# Bayesian error estimation ensemble: recovering the cost surface from energy spreads

**Statement.** Let a functional be linear in its $N_p$ dimensionless coefficients $a$, with best-fit values $a_0$ and $\delta a=a-a_0$. Its cost, in eV², is

$$C=C_0+\tfrac12\,\delta a^{\mathsf T}H\,\delta a ,\qquad C_0>0,$$

with $H$ symmetric and positive definite. The ensemble has density $P\propto e^{-C/T}$ over all real $\delta a$, with $T=2C_0/N_p$. Then

$$\langle C-C_0\rangle=C_0,\qquad \langle\delta a\,\delta a^{\mathsf T}\rangle=TH^{-1},\qquad \operatorname{Var}(\Delta E)=T\,x^{\mathsf T}H^{-1}x$$

for an energy difference evaluated at fixed densities and orbitals, so that $\Delta E=\Delta E_0+x^{\mathsf T}\delta a$.

## Problem

CO adsorbs on the surface of a model metal line at a top site (t) or a hollow site (h). A functional with $N_p=2$ gives these data, made for the exercise and rounded.

| Quantity | Value |
|---|---|
| $x_t$ | (0.80, -0.30) eV |
| $x_h$ | (0.50, 0.60) eV |
| standard deviation $s_t$ of the adsorption energy at t | 0.212 eV |
| standard deviation $s_h$ of the adsorption energy at h | 0.257 eV |
| standard deviation $s_d$ of the difference t − h | 0.134 eV |
| ensemble mean cost $\bar C=\langle C\rangle$ | 0.83 eV² |

Take $x_t$ and $x_h$ as exact. Find $C_0$, $T$ and $H$, with their standard errors from rounding.

## Answer

Let $X$ have rows $x_t^{\mathsf T}$, $x_h^{\mathsf T}$, and let $G$ be the covariance matrix of the two adsorption energies. Then

$$C_0=\frac{\bar C}{2},\quad T=\frac{\bar C}{N_p},\quad H=T\,X^{\mathsf T}G^{-1}X,\quad G=\begin{pmatrix}s_t^2&g\\ g&s_h^2\end{pmatrix},\quad g=\frac{s_t^2+s_h^2-s_d^2}{2}.$$

| Parameter | Value / eV² | Standard error / eV² |
|---|---|---|
| $C_0=T$ | 0.4150 | 0.0014 |
| $H_{11}$ | 8.40 | 0.05 |
| $H_{12}$ | -9.14 | 0.08 |
| $H_{22}$ | 20.05 | 0.12 |

## Proof

**Ensemble.** Put $\delta a=\sqrt T\,H^{-1/2}z$. The density becomes proportional to $e^{-z^{\mathsf T}z/2}$, so $\langle z\rangle=0$ and $\langle zz^{\mathsf T}\rangle=1$. Hence $\langle\delta a\,\delta a^{\mathsf T}\rangle=TH^{-1}$, and

$$\langle C-C_0\rangle=\tfrac T2\langle z^{\mathsf T}z\rangle=\tfrac{N_pT}{2}=C_0 .$$

Since $\Delta E-\Delta E_0=x^{\mathsf T}\delta a$, its variance is $x^{\mathsf T}(TH^{-1})x$.

**Inversion.** The mean cost is $\bar C=2C_0$, which gives $C_0$ and $T$. The variance of the site difference is $s_d^2=s_t^2+s_h^2-2g$, which gives $g$. The covariance of the energies is $G=X(TH^{-1})X^{\mathsf T}$. Here $\det X=$ 0.630 eV² and $\det G=$ 8.05 × 10⁻⁴ eV⁴, so both matrices are invertible and $H=TX^{\mathsf T}G^{-1}X$. As $s_t^2$ and $\det G$ are positive, $G$ is positive definite, and so is $H$.

The elements $H_{11}$, $H_{12}$ and $H_{22}$ are plotted against $s_d$, with $s_t=$ 0.212 eV, $s_h=$ 0.257 eV, $\bar C=$ 0.83 eV² and the tabulated $x_t$ and $x_h$ held fixed. Towards small $s_d$, $H_{22}$ rises steeply and $H_{12}$ becomes strongly negative, while $H_{11}$ changes less. The vertical line marks the given $s_d=$ 0.134 eV, where the curves take the values in the answer.

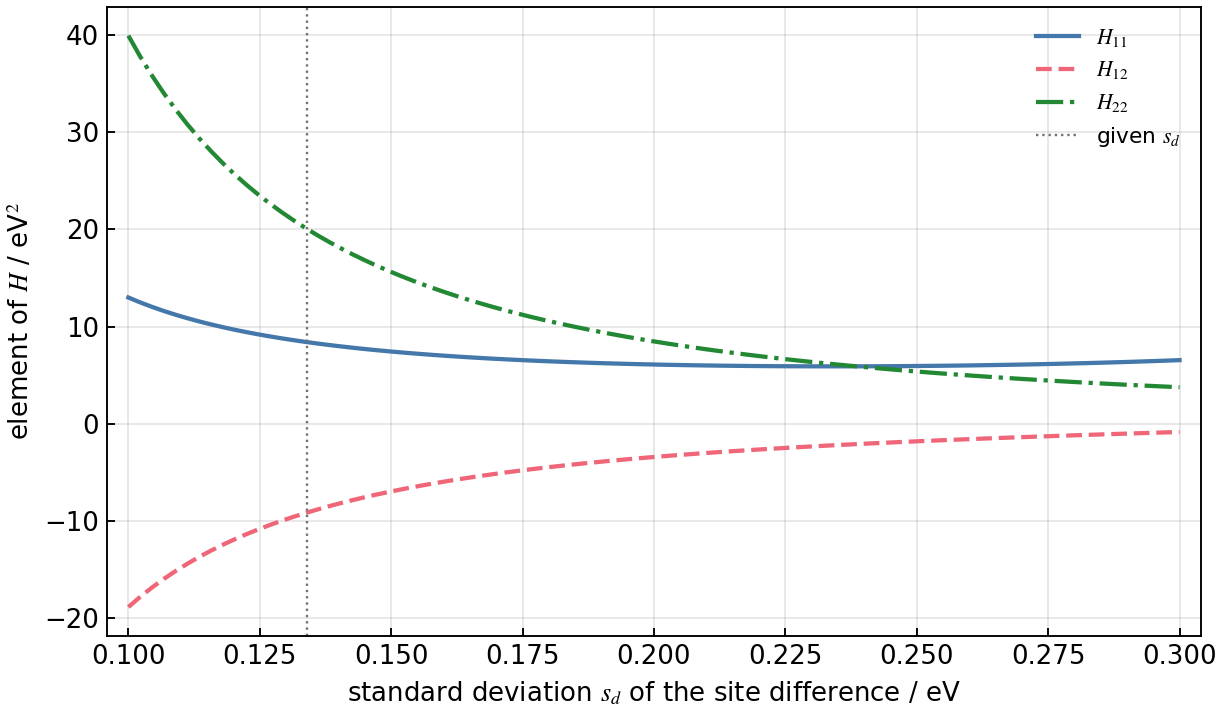

**Errors.** Model the rounding errors as independent and uniform over one rounding step $q$. Each has variance

$$\frac1q\int_{-q/2}^{q/2}y^2\,dy=\frac{q^2}{12}.$$

The steps are 0.001 eV for the standard deviations and 0.01 eV² for $\bar C$, so the standard errors are $u_s=$ 0.29 meV and $u_C=$ 0.0029 eV². Differentiating $GG^{-1}=1$ gives $dG^{-1}=-G^{-1}(dG)G^{-1}$, hence

$$\frac{\partial H}{\partial s_k}=-T\,X^{\mathsf T}G^{-1}\frac{\partial G}{\partial s_k}G^{-1}X,\qquad \frac{\partial H}{\partial\bar C}=\frac{H}{\bar C},$$

$$\frac{\partial G}{\partial s_t}=s_t\begin{pmatrix}2&1\\1&0\end{pmatrix},\quad \frac{\partial G}{\partial s_h}=s_h\begin{pmatrix}0&1\\1&2\end{pmatrix},\quad \frac{\partial G}{\partial s_d}=-s_d\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

To first order in the rounding errors,

$$u(H_{ij})^2=\left(\frac{H_{ij}}{\bar C}u_C\right)^2+u_s^2\sum_{k=t,h,d}\left(\frac{\partial H_{ij}}{\partial s_k}\right)^2,\qquad u(C_0)=u(T)=\frac{u_C}{2}.$$

The coefficient covariance $TH^{-1}=X^{-1}G\,(X^{-1})^{\mathsf T}$ does not contain $\bar C$. An error in the mean cost therefore rescales $H$ and $T$ together and leaves every predicted energy variance unchanged.